Breakdown voltage of a microgap with ion-enhanced field emission

LECTURER: Take two flat electrodes a distance d apart, with the cathode at x = 0 and the anode at x = d. V, E and all current densities are magnitudes, e is the elementary charge, and E = V/d. The premises for the gas are these.
(a) The field in the gas is uniform, and the state is steady.
(b) Each electron makes α new electron-ion pairs per unit length, with α = A p exp(−B p/E), where p is the pressure and A and B are constants of the gas.
(c) There is no loss of charge in the gas, and no ions enter from the anode.
Electrons then multiply as dj_e/dx = α j_e, so j_e(d) = j_e(0) exp(αd).

STUDENT: That counts electrons. Breakdown needs something to come back to the cathode.

LECTURER: The ions come back. In a steady state j_e + j_i is the same at every x. At the anode j_i = 0, so at the cathode

j_i(0) = j_e(d) − j_e(0) = M j_e(0), with M = exp(αd) − 1. (1)

Let each arriving ion release γ electrons on average, and let j_0 be the emission that is present without ions. Then j_e(0) = j_0 + γ j_i(0), and with (1)

j_e(0) = j_0/(1 − γM). (2)

As γM rises to 1, the current diverges for any j_0 > 0. This defines breakdown: γM = 1.

STUDENT: Then field emission should drop out. It is a current set by the field, so it belongs in j_0, and j_0 does not appear in γM = 1.

LECTURER: The part emitted at the applied field does belong in j_0. The part that the ions add belongs in γ. Two further premises are needed.
(d) Ions near the cathode raise the field there from E to E + κ j_i(0), with κ constant, while α keeps its value at the applied field.
(e) Emission follows the Fowler-Nordheim law, j_FE = C E² exp(−D/E), with C and D constant.
To first order in j_i(0), the added emission is κ (dj_FE/dE) j_i(0). Differentiation gives

dj_FE/dE = C (2E + D) exp(−D/E).

The added emission per ion is therefore

γ_FE = K exp(−D/E) = K exp(−Dd/V), with K = κC(D + 2E). (3)

STUDENT: Your K contains E, so it is no constant.

LECTURER: Correct. Holding it constant is premise (f). Between fields E₁ and E₂ it changes by the factor (D + 2E₂)/(D + 2E₁), which we can evaluate at the end.

STUDENT: And D? If it is free, the curve can go anywhere.

LECTURER: D follows from the barrier. Let the emitting electrons sit at the Fermi level, a work function φ below the vacuum level. Surface protrusions, small compared with d, raise the local field to F = βE. Without image-force lowering, the barrier at depth s is φ − eFs, and it ends at s = φ/(eF). With the free-electron mass m, the WKB exponent is

(2/ħ) ∫ √(2m(φ − eFs)) ds = 4√(2m) φ^(3/2)/(3ħeF),

with the integral taken from 0 to φ/(eF). Setting this equal to D/E, with F = βE, gives

D = 4√(2m) φ^(3/2)/(3ħeβ). (4)

STUDENT: So now there are two ways for an ion to release an electron.

LECTURER: Yes. Ion impact gives a constant yield γ_i, and the two yields add: γ = γ_i + γ_FE. The breakdown condition becomes

[γ_i + K exp(−Dd/V)] [exp(αd) − 1] = 1. (5)

STUDENT: V sits in the exponential and inside α. How do I know that there is one solution rather than two?

LECTURER: At fixed d, both brackets increase with V. Their product tends to 0 as V → 0 and to (γ_i + K)[exp(Apd) − 1] as V → ∞. If that upper limit exceeds 1, there is one root, Vb.

STUDENT: Does this still contain the ordinary Paschen curve?

LECTURER: Set K = 0. Then αd = ln(1 + 1/γ_i), and inserting α gives

V_P = Bpd/ln[Apd/ln(1 + 1/γ_i)]. (6)

Since αd stays below Apd, this needs Apd > ln(1 + 1/γ_i). Below that gap, ion impact alone gives no breakdown at any voltage. Where V_P does exist, the positive term γ_FE puts Vb below it.

STUDENT: Now solve (5) for V.

LECTURER: Multiply out and isolate the exponential: K M exp(−Dd/V) = 1 − γ_i M. Taking logarithms gives

Vb = Dd/L, with L = ln[KM/(1 − γ_i M)]. (7)

The product γ_i M is the share of the feedback due to ion impact. If γ_i M ≪ 1, then

Vb ≈ Dd/ln{K[exp(αd) − 1]}. (8)

STUDENT: That is no solution. α on the right still contains Vb.

LECTURER: Agreed: (7) and (8) are implicit equations, to be solved together with α = Ap exp(−Bpd/Vb).

STUDENT: Then you cannot read off that Vb is proportional to d. The logarithm changes with d as well.

LECTURER: So we calculate the local exponent n = d ln Vb/d ln d. Since Vb = Ed, n = 1 + s, with s = d ln E/d ln d. From (7), E = D/L, hence

s = −(1/L) dL/d ln d.

Differentiating L gives dL = dM/[M(1 − γ_i M)]. With dM = exp(αd) d(αd), this is dL = g d ln(αd), where

g = αd exp(αd)/[M(1 − γ_i M)].

The form of α gives d ln α = (Bp/E) d ln E, so d ln(αd)/d ln d = 1 + (Bp/E)s. Therefore

s = −(g/L)[1 + (Bp/E)s].

Solve for s and use L = D/E:

n = 1 − gE/(D + gBp). (9)

STUDENT: Show me that this one formula gives both a rising and a falling branch.

LECTURER: First let ion impact carry the feedback, γ_i M → 1. Then g → ∞ and n → 1 − E/(Bp). This is negative for E > Bp: on the left branch of the Paschen curve, the voltage rises as the gap shrinks. The minimum lies at E = Bp. There α = Ap/exp(1), so Apd = exp(1) · ln(1 + 1/γ_i).

Now let field emission carry the feedback. Equation (9) gives 1 − n < gE/D = g/L. If L is much larger than g, n is close to 1, and the voltage falls almost linearly as the gap shrinks.

STUDENT: "If L is much larger than g" is a promise. Give me a silicon gap.

LECTURER: Take a silicon cathode with β = 50 and gaps of 3 µm and half that, at p = 100 kPa. The compiled work function of polycrystalline silicon is φ = 4.82 eV (Richard Tran 2019). We treat the cathode as metal-like, with all of V across the gap. For the model gas and surface we assume A = 9 m⁻¹ Pa⁻¹, B = 260 V m⁻¹ Pa⁻¹, γ_i = 0.01 and K = 10⁷.

Equation (4) gives D = 1450 V/µm.

STUDENT: Start with what Paschen would say.

LECTURER: Equation (6) has a solution only for d > ln(1 + 1/γ_i)/(Ap) = 5.13 µm, and its minimum is at 13.9 µm. Both of our gaps are too short for breakdown by ion impact alone.

Solving (5) numerically gives:

d = 3 µm: Vb = 241 V, E = 80.4 V/µm
d = 1.50 µm: Vb = 130 V, E = 86.7 V/µm

STUDENT: Was dropping γ_i justified?

LECTURER: At the wider gap, γ_i M = 0.0606. The approximate equation (8) gives 242 V there, which is higher than the full result by 0.33 percent.

STUDENT: And the constant K?

LECTURER: Between the two fields, the factor D + 2E changes by a ratio of 1.008. Holding K constant therefore shifts L by ln(1.008) = 0.0078 at fixed field, against L = 18.0 at the wider gap.

STUDENT: Then the last question is the slope.

LECTURER: At the wider gap g = 2.42, and (9) gives n = 0.871. At the narrower gap n = 0.906. Halving the gap divides the breakdown voltage by 1.85, where strict proportionality would divide it by 2. Both fields exceed Bp = 26.0 V/µm, the condition under which the ion-impact limit of (9) has a negative slope. With field emission the slope is positive: in this model, the breakdown voltage falls almost linearly as the microgap closes.

The breakdown voltage Vb is plotted against the gap d on logarithmic axes, so that the slope is n, from the full condition (5) and from (8), which omits ion impact; p = 100 kPa, φ, β, A, B, γ_i and K keep the values above. At small gaps the two curves run together and rise almost in proportion to d. To the right of the marked gap, below which ion impact alone gives no breakdown, they separate clearly: the full curve passes through a maximum and then a shallow minimum, while the curve without ion impact keeps rising.

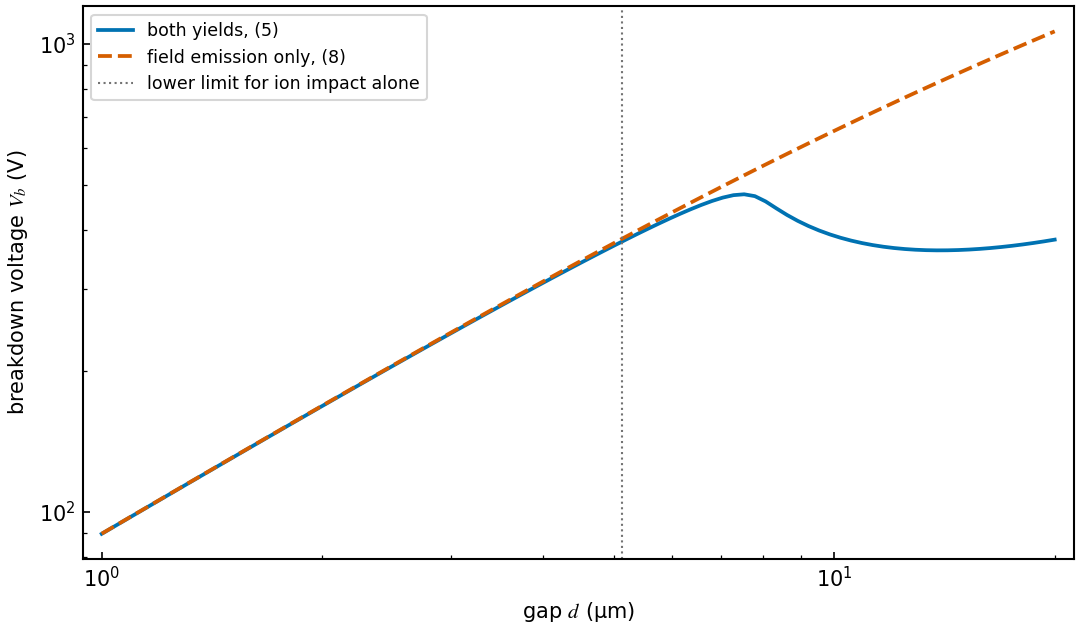

